# Free-to-bound luminescence: line shape, rate and thermal quenching

A conduction electron can recombine with a hole bound to a neutral acceptor and emit a photon. The problems below derive the spectrum of this light, its total rate and its loss when the bound hole escapes to the valence band. The last problem applies the results to Mg acceptors in n-type GaN up to 200 K.

## Conventions and premises

- $E$ is the photon energy, $E_g$ the band gap and $E_A>0$ the energy needed to lift a hole from the acceptor to the valence band. The energy above threshold is $x=E-E_g+E_A$, and $y=x/k_BT$.
- The bands are parabolic and isotropic with masses $m_c$ and $m_v$, and their edges lie at the same wavevector. The valence band has two spin states per wavevector.
- The acceptor is hydrogenic: its hole has a 1s envelope of radius $a$, with $E_A=\hbar^2/(2m_va^2)$.
- Electrons have concentration $n$ and a Boltzmann distribution at the lattice temperature $T$.
- The transition involves no phonon, and the photon wavevector is set to zero.
- $N_A^0$ and $N_A^-$ are the concentrations of neutral and ionised acceptors. A neutral acceptor holds one hole.
- $A_0$ is the spontaneous emission rate of an electron and a hole whose envelopes overlap fully, averaged over spin and summed over photon directions and polarisations. It is taken as constant across the line.

## Problem 1. How strongly does a free electron overlap with the bound hole?

The electron envelope is $e^{i\mathbf k\cdot\mathbf r}/\sqrt V$ in a volume $V$, and the hole envelope is $e^{-r/a}/\sqrt{\pi a^3}$. Find the squared overlap and express its dependence on $k$ through $x$.

**Solution.** The angular integral of the plane wave is $4\pi\sin(kr)/(kr)$. The overlap is therefore

$$M=\frac{4\pi}{k\sqrt{\pi a^3V}}\int_0^\infty r\sin(kr)\,e^{-r/a}\,dr .$$

The radial integral equals $2ka^3/(1+k^2a^2)^2$. Squaring gives

$$|M|^2=\frac{64\pi a^3}{V}\,\frac{1}{(1+k^2a^2)^4}.$$

The electron's kinetic energy is $\hbar^2k^2/2m_c$. Energy conservation gives $E=E_g-E_A+\hbar^2k^2/2m_c$, so this kinetic energy is $x$. With $a^2=\hbar^2/(2m_vE_A)$,

$$k^2a^2=\frac{m_c}{m_v}\frac{x}{E_A}=\beta y,\qquad \beta=\frac{m_c}{m_v}\frac{k_BT}{E_A}.$$

The wavevector $k$ belongs to the electron, which is why $m_c$ appears in the numerator.

## Problem 2. What are the line shape and the total rate?

Sum the emission over all electrons and neutral acceptors.

**Solution.** The density of states of a parabolic band grows as $\sqrt x$. Multiplied by the Boltzmann factor and normalised, it gives the concentration of electrons between $y$ and $y+dy$:

$$dn=n\,\frac{2}{\sqrt\pi}\sqrt y\,e^{-y}\,dy .$$

One electron recombines with one given neutral acceptor at the rate $A_0|M|^2$. The volume contains $N_A^0V$ such acceptors, so $V$ cancels. The number of photons emitted per volume, time and photon energy is

$$I(E)=B_0\,n\,N_A^0\,\frac{2}{\sqrt\pi\,k_BT}\,\frac{\sqrt y\,e^{-y}}{(1+\beta y)^4},\qquad B_0=64\pi a^3A_0,$$

for $x>0$, and zero for $x<0$. In terms of $x$ this is

$$I(E)\propto\frac{\sqrt x\,e^{-x/k_BT}}{(1+k^2a^2)^4}.$$

Integration over $E$ gives the total rate per volume, $B_A\,n\,N_A^0$, with

$$B_A=B_0\,\bar F,\qquad \bar F=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt y\,e^{-y}}{(1+\beta y)^4}\,dy .$$

## Problem 3. Where is the peak, and how wide is the line?

Find the maximum for any $\beta>0$, and the full width at half maximum for $\beta\to0$.

**Solution.** Setting the derivative of the logarithm of the line shape to zero gives

$$\frac1{2y}-1-\frac{4\beta}{1+\beta y}=0
\quad\Longrightarrow\quad 2\beta y^2+(2+7\beta)y-1=0 .$$

The product of the two roots is negative, so there is one positive root:

$$y_p=\frac{2}{2+7\beta+\sqrt{(2+7\beta)^2+8\beta}} .$$

The line shape vanishes at $y=0$ and for $y\to\infty$, so this root is its maximum. To first order in $\beta$, $y_p=\tfrac12-2\beta$. The peak thus starts from $x=k_BT/2$ at small $\beta$, and the overlap factor moves it towards the threshold.

For $\beta\to0$ the maximum lies at $y=\tfrac12$. The half-maximum condition, once squared, becomes

$$8y\,e^{1-2y}=1 .$$

The left side rises from 0 to 4 at $y=\tfrac12$ and then falls to 0, so there are two solutions. They are $y=$ 0.0509 and $y=$ 1.85. The full width is their difference, 1.80 $k_BT$. The upper half-maximum point lies farther from the peak than the lower one, so the line has its longer side at high photon energy.

## Problem 4. How much does the rate coefficient depend on temperature?

Bound $\bar F$ without evaluating its integral.

**Solution.** For $z\ge0$ the function $(1+z)^{-4}$ has a positive second and a negative third derivative. Taylor's theorem then gives

$$1-4z\le(1+z)^{-4}\le1-4z+10z^2 .$$

Insert $z=\beta y$ and average over the electrons. The Boltzmann averages are $\langle y\rangle=\tfrac32$ and $\langle y^2\rangle=\tfrac{15}{4}$, so

$$1-6\beta\le\bar F\le1-6\beta+\tfrac{75}{2}\beta^2 .$$

Since $\beta\propto T$, the coefficient $B_A$ approaches the constant $B_0$ at low temperature. Its relative reduction at any $T$ is at most $6\beta$.

## Problem 5. How fast does the acceptor lose its hole to the valence band?

An ionised acceptor captures free holes of concentration $p$ at the rate $c_pp$. Find the emission rate $e_p$ of a neutral acceptor.

**Solution.** In thermal equilibrium capture and emission balance:

$$c_p\,p\,N_A^-=e_p\,N_A^0 .$$

Let $E_v$ be the valence band edge and $E_F$ the Fermi level. For nondegenerate holes,

$$p=N_v\,e^{-(E_F-E_v)/k_BT},\qquad N_v=2\left(\frac{m_vk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

The neutral acceptor has $g=2$ spin states and the ionised one has a single state, so

$$\frac{N_A^0}{N_A^-}=g\,e^{(E_v+E_A-E_F)/k_BT}.$$

The Fermi level cancels, and

$$e_p=\frac{c_pN_v}{g}\,e^{-E_A/k_BT}.$$

If $c_p$ is independent of temperature, the prefactor varies as $T^{3/2}$. This premise is kept from here on. The same $e_p$ is used under weak illumination, with $c_p$ and the lattice temperature unchanged.

## Problem 6. How does hole emission quench the light?

Light creates electron–hole pairs at the rate $G$ per volume in n-type material. Free holes are captured by acceptors at the rate $w=c_pN_A^-$ or vanish through other channels at the rate $s=1/\tau_s$. Excitation is weak, so that $N_A^-$ may be replaced by the total acceptor concentration $N_A$ and $n$ stays constant. Find the steady acceptor emission.

**Solution.** The balances for free and bound holes are

$$G+e_pN_A^0=(w+s)\,p,\qquad w\,p=(e_p+B_An)\,N_A^0 .$$

The second equation gives $p=(e_p+B_An)N_A^0/w$. Inserting this in the first yields

$$N_A^0=\frac{wG}{(w+s)B_An+s\,e_p}.$$

Let $\eta_0=w/(w+s)$ be the fraction of free holes captured by acceptors at their first capture or loss event. The emitted photon rate per volume is then

$$B_An\,N_A^0=\frac{G\,\eta_0}{1+(1-\eta_0)\,e_p/(B_An)} .$$

Two conditions must meet for quenching. The hole must leave before it recombines, which brings in $e_p/(B_An)$. It must also be lost elsewhere, which brings in $1-\eta_0$. With $s=0$ every emitted hole is recaptured, and the steady emission is not quenched.

Now set $B_A=B_0$ in the denominator, and keep $n$, $N_A$, $c_p$ and $\tau_s$ independent of temperature. The quenching factor becomes

$$Q(T)=\frac{1}{1+C\,T^{3/2}e^{-E_A/k_BT}},\qquad
C=\frac{2(1-\eta_0)c_p}{g\,B_0n}\left(\frac{m_vk_B}{2\pi\hbar^2}\right)^{3/2}.$$

Keeping $B_A$ instead multiplies the thermal term by $1/\bar F$. By Problem 4 this factor lies between 1 and $1/(1-6\beta)$ when $6\beta<1$.

## Problem 7. At what temperature is half the light lost, and what does an Arrhenius slope measure?

Solve $Q=\tfrac12$. Then find the slope of $\ln(1/Q-1)$ plotted against $-1/k_BT$.

**Solution.** The thermal term rises steadily with $T$ from zero, so it equals 1 at one temperature $T_h$. Put $u=E_A/k_BT_h$ and $K=C\,(E_A/k_B)^{3/2}$. The condition reads

$$u^{3/2}e^u=K .$$

Raising both sides to the power $2/3$ and multiplying by $2/3$ gives $(2u/3)\,e^{2u/3}=\tfrac23K^{2/3}$. In terms of the Lambert function $W$, defined by $W(z)e^{W(z)}=z$,

$$u=\tfrac32\,W\!\left(\tfrac23K^{2/3}\right),\qquad T_h=\frac{E_A}{k_Bu}.$$

For the slope, use $d/d(-1/k_BT)=k_BT^2\,d/dT$:

$$k_BT^2\frac{d}{dT}\left(\tfrac32\ln T-\frac{E_A}{k_BT}\right)=E_A+\tfrac32k_BT .$$

The slope exceeds the binding energy by $\tfrac32k_BT$. To obtain $E_A$ directly, divide $1/Q-1$ by $T^{3/2}$ before taking the logarithm.

## Problem 8. Mg acceptors in n-type GaN up to 200 K

Model Mg as the hydrogenic acceptor defined above. Find the line position, its shape, the rate coefficient and the quenching.

**Data.** The compiled gap of wurtzite GaN is 3.44 eV (Wing 2021, 300 K). The compiled static dielectric constant along $c$ is $\varepsilon_r=$ 10.4 (Ioffe Institute, 300 K). The model uses both values at all temperatures and the dielectric constant in all directions.

The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| electron mass $m_c$ | 0.2 free-electron masses |
| hole mass $m_v$ | 1.6 free-electron masses |
| full-overlap emission rate $A_0$ | 10⁹ s⁻¹ |
| electron concentration $n$ | 10¹⁶ cm⁻³ |
| acceptor concentration $N_A$ | 10¹⁵ cm⁻³ |
| hole capture coefficient $c_p$ | 10⁻⁷ cm³/s |
| lifetime for other hole losses $\tau_s$ | 5 ns |
| pair generation rate $G$ | 10¹⁸ cm⁻³ s⁻¹ |

**Solution.**

*Step 1: the bound hole.* Scaling the hydrogen atom by mass and dielectric constant gives

$$a=a_0\,\varepsilon_r\frac{m_0}{m_v},\qquad E_A=\frac{E_h}{2}\frac{m_v}{m_0\varepsilon_r^2},$$

where $a_0$ is the Bohr radius, $E_h$ the Hartree energy and $m_0$ the free-electron mass. The model acceptor has $a=$ 0.344 nm and $E_A=$ 0.201 eV. The emission threshold $E_g-E_A$ is 3.239 eV.

*Step 2: the premises.* The Boltzmann occupation of a state at the conduction band edge is $n/N_c$, where $N_c$ is $N_v$ with $m_c$ in place of $m_v$. It is 0.0655 at 50 K and decreases on heating. The neutral fraction of acceptors is at most $G\eta_0/(B_AnN_A)$, because emission from the acceptors cannot exceed $G\eta_0$. Up to 200 K this bound stays below 0.00435, so the excitation is weak in the sense of Problem 6.

*Step 3: rate and capture.* The low-temperature coefficient is $B_0=$ 8.18 × 10⁻¹² cm³/s. A bound hole therefore recombines at the rate $B_0n=$ 8.18 × 10⁴ s⁻¹. The captured fraction is $\eta_0=$ 0.333, and $C=$ 3980 K$^{-3/2}$.

*Step 4: the spectrum and its strength.* The peak offset $x_p=k_BTy_p$ includes the overlap factor. The width column holds the $\beta\to0$ result of Problem 3.

| $T$ (K) | $k_BT/2$ (meV) | $x_p$ (meV) | width, $\beta\to0$ (meV) | $B_A$ (cm³/s) | $Q$ |
|---|---|---|---|---|---|
| 50 | 2.15 | 2.13 | 7.74 | 8.05 × 10⁻¹² | 1.00 |
| 100 | 4.31 | 4.22 | 15.5 | 7.93 × 10⁻¹² | 1.00 |
| 150 | 6.46 | 6.26 | 23.2 | 7.81 × 10⁻¹² | 0.442 |
| 200 | 8.62 | 8.27 | 30.9 | 7.69 × 10⁻¹² | 0.0104 |

At 200 K, $\beta=$ 0.0107. Solving the half-maximum condition with the overlap factor gives a width of 29.7 meV, narrower than the $\beta\to0$ value. The peak then lies at a photon energy of 3.247 eV.

*Step 5: the loss of light.* Half the emission is lost at $T_h=$ 148 K. An Arrhenius slope taken there would read 0.220 eV instead of the model's binding energy of 0.201 eV. Replacing $B_0$ by $B_A$ in the quenching term raises that term by a factor of at most 1.07 up to 200 K.

*Step 6: area against height.* For $\beta\to0$ the line's area varies as $Q$, while its peak height varies as $Q/T$, because the width grows as $T$. Between 50 K and 100 K the area changes by the factor 1.00, and the height by the factor 0.500. A falling peak can thus come from thermal broadening; hole emission shows in the area.

The peak height falls from the start, while the area stays nearly constant at first and then drops steeply around $T_h$. Both are plotted against temperature for $\beta\to0$, each divided by its value at 50 K. The acceptor parameters are those of the model above, with $n=$ 10¹⁶ cm⁻³, $N_A=$ 10¹⁵ cm⁻³ and $\tau_s=$ 5 ns held fixed.

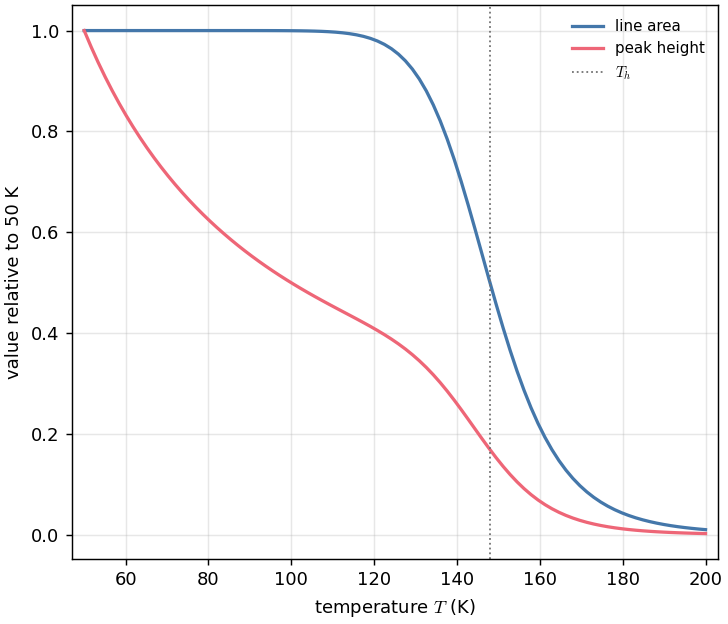

For this model of Mg in GaN, the complete spectrum is

$$I(E)=\frac{G\,\eta_0}{1+C\,T^{3/2}e^{-E_A/k_BT}}\;\frac{2}{\sqrt\pi\,\bar F\,k_BT}\;\frac{\sqrt y\,e^{-y}}{(1+\beta y)^4},\qquad y=\frac{E-E_g+E_A}{k_BT}>0,$$

with $B_A$ replaced by $B_0$ in the quenching term.